# Direct ion transmission to the bottom of a deep round hole

## What I want to show

I consider a straight round hole of depth $L$ and diameter $d$, with aspect ratio $\chi=L/d$. Ions enter with vertical energy $E_z=eV$, where $e$ is the ion charge and $V$ the equivalent acceleration voltage, and with a transverse Maxwellian distribution of temperature $T_i$. I want the fraction that reaches the bottom without touching the wall.

The fraction depends on where the ion enters. For entry on the hole axis I will find

$$P_0=1-e^{-\lambda},\qquad \lambda=\frac{eV}{4\chi^2k_BT_i}.$$

The same $P_0$ is the direct ion flux at the centre of the bottom, divided by the flux at the opening. For all ions entering the opening, the fraction is a different function of the same $\lambda$:

$$\bar P=1-e^{-2\lambda}\left[I_0(2\lambda)+I_1(2\lambda)\right],$$

where $I_0$ and $I_1$ are modified Bessel functions of the first kind.

## Premises

1. The hole is a vertical circular cylinder of radius $R=d/2$. The depth $L$ runs from the opening to the bottom and includes any mask.
2. Inside the hole an ion meets no collisions and no force, so its velocity is constant until it meets a surface.
3. All ions cross the opening with the same downward speed $v_z$, fixed by $E_z=\tfrac12 mv_z^2=eV$, where $m$ is the ion mass.
4. The transverse velocity $\mathbf v=(v_x,v_y)$ at the opening has the probability density
$$f(\mathbf v)=\frac{m}{2\pi k_BT_i}\exp\left(-\frac{m(v_x^2+v_y^2)}{2k_BT_i}\right).$$
5. The ion flux $\Gamma_0$ is steady and uniform over the opening, and $f$ is the same at each point of it.

Since $v_z$ is the same for all ions, weighting by flux instead of by density leaves $f$ unchanged. I count an ion as direct if it lands on the bottom before any contact with the wall.

## Step 1: from a flight path to a condition on the landing point

By premises 2 and 3, each ion needs the time

$$\tau=\frac{L}{v_z}$$

to descend to the level of the bottom. If it enters at the transverse position $\boldsymbol\rho$, it would arrive there at

$$\mathbf r=\boldsymbol\rho+\mathbf v\tau .$$

Seen from above, the path is the straight segment from $\boldsymbol\rho$ to $\mathbf r$. A disc is convex, so if both ends lie inside the disc of radius $R$, the whole segment does too. Conversely, if $\mathbf r$ lies outside, the segment has crossed the circle and the ion has met the wall on its way down. Hence an ion is direct exactly when

$$|\boldsymbol\rho+\mathbf v\tau|<R.$$

Landing exactly on the circle has probability zero. No small-angle approximation has entered, because the flight time depends on the vertical speed alone.

## Step 2: entry on the axis

For $\boldsymbol\rho=0$ the condition becomes a bound on the transverse speed $v=|\mathbf v|$:

$$v<\frac{R}{\tau}=\frac{d}{2}\,\frac{v_z}{L}=\frac{v_z}{2\chi}.$$

I integrate $f$ over this disc in velocity space. In polar coordinates the area element is $2\pi v\,dv$ after integration over the angle, so

$$P_0=\int_0^{v_z/(2\chi)}\frac{m}{k_BT_i}\,v\,e^{-mv^2/(2k_BT_i)}\,dv
=\left[-e^{-mv^2/(2k_BT_i)}\right]_0^{v_z/(2\chi)}.$$

Inserting the limits gives

$$P_0=1-\exp\left(-\frac{mv_z^2}{8\chi^2k_BT_i}\right).$$

With $mv_z^2=2E_z$ and $E_z=eV$ the exponent is $-eV/(4\chi^2k_BT_i)=-\lambda$, and therefore

$$\boxed{P_0=1-\exp\left(-\frac{eV}{4\chi^2k_BT_i}\right)}$$

The ion mass has cancelled. At fixed $E_z$ and $T_i$, a heavier ion has a longer flight time and a smaller transverse speed, in inverse proportion.

## Step 3: the flux at the centre of the bottom

The result of step 2 concerns ions that start on the axis and land anywhere on the bottom. I now ask the reverse question: which ions arrive at the bottom centre?

Take the ions with transverse velocity in a small element $d^2v$ around $\mathbf v$. They cross the opening with flux $\Gamma_0 f(\mathbf v)\,d^2v$. On the way down, their positions are all shifted by the same vector $\mathbf v\tau$. A shift preserves areas, so their flux per unit area is unchanged at the bottom, wherever the shifted opening covers it.

A bottom point $\mathbf r$ is covered if its starting point $\mathbf r-\mathbf v\tau$ lies in the opening. The direct flux there is thus

$$\frac{\Gamma(\mathbf r)}{\Gamma_0}=\int_{|\mathbf r-\mathbf v\tau|<R}f(\mathbf v)\,d^2v .$$

At $\mathbf r=0$ the domain is again $v<R/\tau$, which gives $\Gamma(0)/\Gamma_0=P_0$.

Away from the centre, I use $f(-\mathbf v)=f(\mathbf v)$. Replacing $\mathbf v$ by $-\mathbf v$ turns the integral into the probability that an ion entering at distance $|\mathbf r|$ from the axis is direct. One function $P(\rho)$ therefore describes both the success of an ion entering at radius $\rho$ and the relative direct flux at bottom radius $\rho$.

## Step 4: entry away from the axis

I measure lengths in units of $R$ and write $a=\rho/R$. The transverse shift $\boldsymbol\delta=\mathbf v\tau/R$ is Gaussian. Its exponent is

$$\frac{mv^2}{2k_BT_i}=\frac{mR^2}{2k_BT_i\tau^2}\,\delta^2=\lambda\,\delta^2,$$

because $R/\tau=v_z/(2\chi)$. The normalised density of $\boldsymbol\delta$ is therefore $(\lambda/\pi)e^{-\lambda\delta^2}$.

For a landing point at scaled radius $r$ and angle $\varphi$ from the direction of entry, $\delta^2=r^2+a^2-2ar\cos\varphi$. The angular integral follows from

$$\int_0^{2\pi}e^{2\lambda ar\cos\varphi}\,d\varphi=2\pi I_0(2\lambda ar),$$

so that

$$P(a)=2\lambda\int_0^1 r\,e^{-\lambda(r^2+a^2)}I_0(2\lambda ar)\,dr .$$

At $a=0$, where $I_0(0)=1$, this returns $1-e^{-\lambda}$.

The axis is the most favourable entry point. To see this, I compare the unit disc centred on the mean landing point with the unit disc displaced by $a>0$. Their non-overlapping parts have equal areas. The part lost lies within unit distance of the mean landing point, and the part gained lies beyond it. Since the Gaussian density falls with distance, the loss exceeds the gain, and $P(a)<P_0$.

At the rim, $a=1$, the integral has a closed form. I use polar coordinates centred on the entry point, with $\theta$ measured from the inward radius. In direction $\theta$ the disc extends to the chord length $2\cos\theta$ for $|\theta|<\pi/2$, and the other directions leave it at once. The radial integral of the Gaussian gives

$$P(1)=\frac{1}{2\pi}\int_{-\pi/2}^{\pi/2}\left(1-e^{-4\lambda\cos^2\theta}\right)d\theta .$$

With $2\cos^2\theta=1+\cos2\theta$ the exponential term integrates to $\pi e^{-2\lambda}I_0(2\lambda)$, and

$$P(1)=\frac12\left[1-e^{-2\lambda}I_0(2\lambda)\right].$$

## Step 5: average over the whole opening

By premise 5, the entry points are uniform over the opening. For a given scaled shift $\delta$, the fraction of entry points that remain inside is the overlap area of two unit discs with centres $\delta$ apart, divided by $\pi$. The overlap vanishes for $\delta\ge2$, so I set $\eta=\delta/2$ with $0\le\eta\le1$.

The common chord cuts the overlap into two equal caps. Each cap consists of the part of a unit disc beyond distance $\eta$ from its centre, with area $2\int_\eta^1\sqrt{1-x^2}\,dx$. The surviving fraction is therefore

$$g(\eta)=\frac4\pi\int_\eta^1\sqrt{1-x^2}\,dx,\qquad g'(\eta)=-\frac4\pi\sqrt{1-\eta^2}.$$

The probability that the scaled shift is smaller than $2\eta$ follows from its Gaussian density:

$$C(\eta)=\int_0^{2\eta}2\lambda\delta\,e^{-\lambda\delta^2}\,d\delta=1-e^{-4\lambda\eta^2}.$$

The average is $\bar P=\int_0^1C'(\eta)g(\eta)\,d\eta$. I integrate by parts. The boundary terms vanish because $C(0)=0$ and $g(1)=0$, which leaves

$$\bar P=\frac4\pi\int_0^1\sqrt{1-\eta^2}\left(1-e^{-4\lambda\eta^2}\right)d\eta .$$

The first term gives 1, since $\int_0^1\sqrt{1-\eta^2}\,d\eta=\pi/4$. In the second I substitute $\eta=\sin\theta$ and then $\varphi=2\theta$, with $2\sin^2\theta=1-\cos\varphi$ and $2\cos^2\theta=1+\cos\varphi$:

$$1-\bar P=\frac4\pi\int_0^{\pi/2}\cos^2\theta\,e^{-4\lambda\sin^2\theta}\,d\theta
=\frac{e^{-2\lambda}}{\pi}\int_0^\pi(1+\cos\varphi)\,e^{2\lambda\cos\varphi}\,d\varphi .$$

The integral representation $I_n(z)=\frac1\pi\int_0^\pi e^{z\cos\varphi}\cos n\varphi\,d\varphi$, for integer $n$, identifies the two terms:

$$\boxed{\bar P=1-e^{-2\lambda}\left[I_0(2\lambda)+I_1(2\lambda)\right]}$$

By step 3, $\bar P$ is also the direct flux averaged over the bottom, relative to $\Gamma_0$.

## Step 6: the two limits

For small $\lambda$ I expand the exponentials to second order. With $\int_0^1\eta^2\sqrt{1-\eta^2}\,d\eta=\pi/16$ and $\int_0^1\eta^4\sqrt{1-\eta^2}\,d\eta=\pi/32$,

$$P_0=\lambda-\frac{\lambda^2}{2}+O(\lambda^3),\qquad \bar P=\lambda-\lambda^2+O(\lambda^3).$$

Both fractions start as $\lambda$, so at fixed $eV$ and $T_i$ they fall as $1/\chi^2$ in the limit of large aspect ratio. In this limit the landing density is nearly constant over the bottom, and the entry point drops out at leading order.

For large $\lambda$ I put $t=2\sqrt\lambda\,\eta$ in the loss integral:

$$1-\bar P=\frac{2}{\pi\sqrt\lambda}\int_0^{2\sqrt\lambda}\sqrt{1-\frac{t^2}{4\lambda}}\;e^{-t^2}\,dt .$$

The square root is at most 1 and tends to 1 at each fixed $t$. By dominated convergence the integral tends to $\sqrt\pi/2$, hence

$$1-\bar P\sim\frac{1}{\sqrt{\pi\lambda}},\qquad 1-P_0=e^{-\lambda}.$$

The average loss decays algebraically and the loss on the axis exponentially. The difference comes from ions that enter close to the rim. An ion entering at $a<1$ can meet the wall only if $\delta\ge1-a$, so its loss probability is at most $e^{-\lambda(1-a)^2}$, which decays exponentially at fixed $a$ but ever more slowly as $a\to1$. At the rim itself $P(1)\to\tfrac12$, because half of the transverse directions there lead straight into the wall.

The direct fraction is plotted against $\lambda$ for entry on the axis, for entry at the rim and for the average over the whole opening; no other parameter enters. The three curves merge at small $\lambda$. At large $\lambda$ the axis curve saturates first, the average approaches 1 much more slowly, and the rim curve levels off towards 1/2.

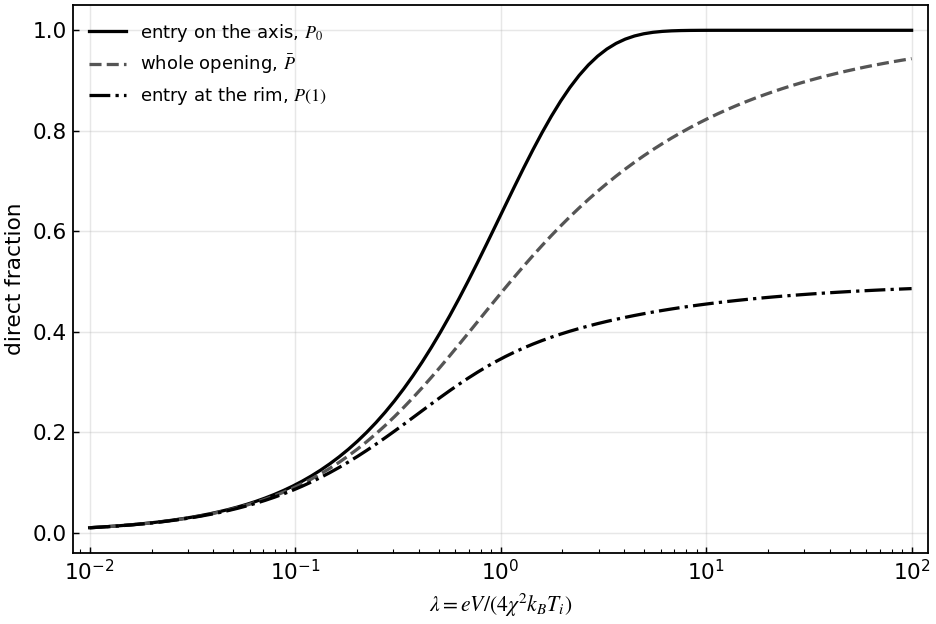

## Numerical illustration: a low-temperature oxide–nitride etch

I take a hole through an oxide–nitride stack with $\chi=$ 100 and ions of vertical energy 8000 eV. For the transverse distribution I assume $k_BT_i=$ 0.1 eV, which corresponds to $T_i=$ 1160 K. This is the temperature of the ions' transverse motion. The wafer temperature does not occur in the premises and so does not enter the result.

An ion on the axis may have a transverse-to-vertical velocity ratio of up to $1/(2\chi)=$ 0.00500. The root-mean-square ratio for one transverse component is $\sqrt{k_BT_i/(2E_z)}=$ 0.00250. The control parameter is $\lambda=$ 2, and the formulas give:

| Quantity | Direct fraction |
|---|---|
| Entry on the axis, or relative flux at the bottom centre, $P_0$ | 0.865 |
| Entry at the rim, or relative flux at the bottom edge, $P(1)$ | 0.396 |
| All ions entering the opening, $\bar P$ | 0.614 |

In this model, a fraction 0.135 of the ions entering on the axis meets the wall before the bottom. Over the whole opening the corresponding fraction is 0.386.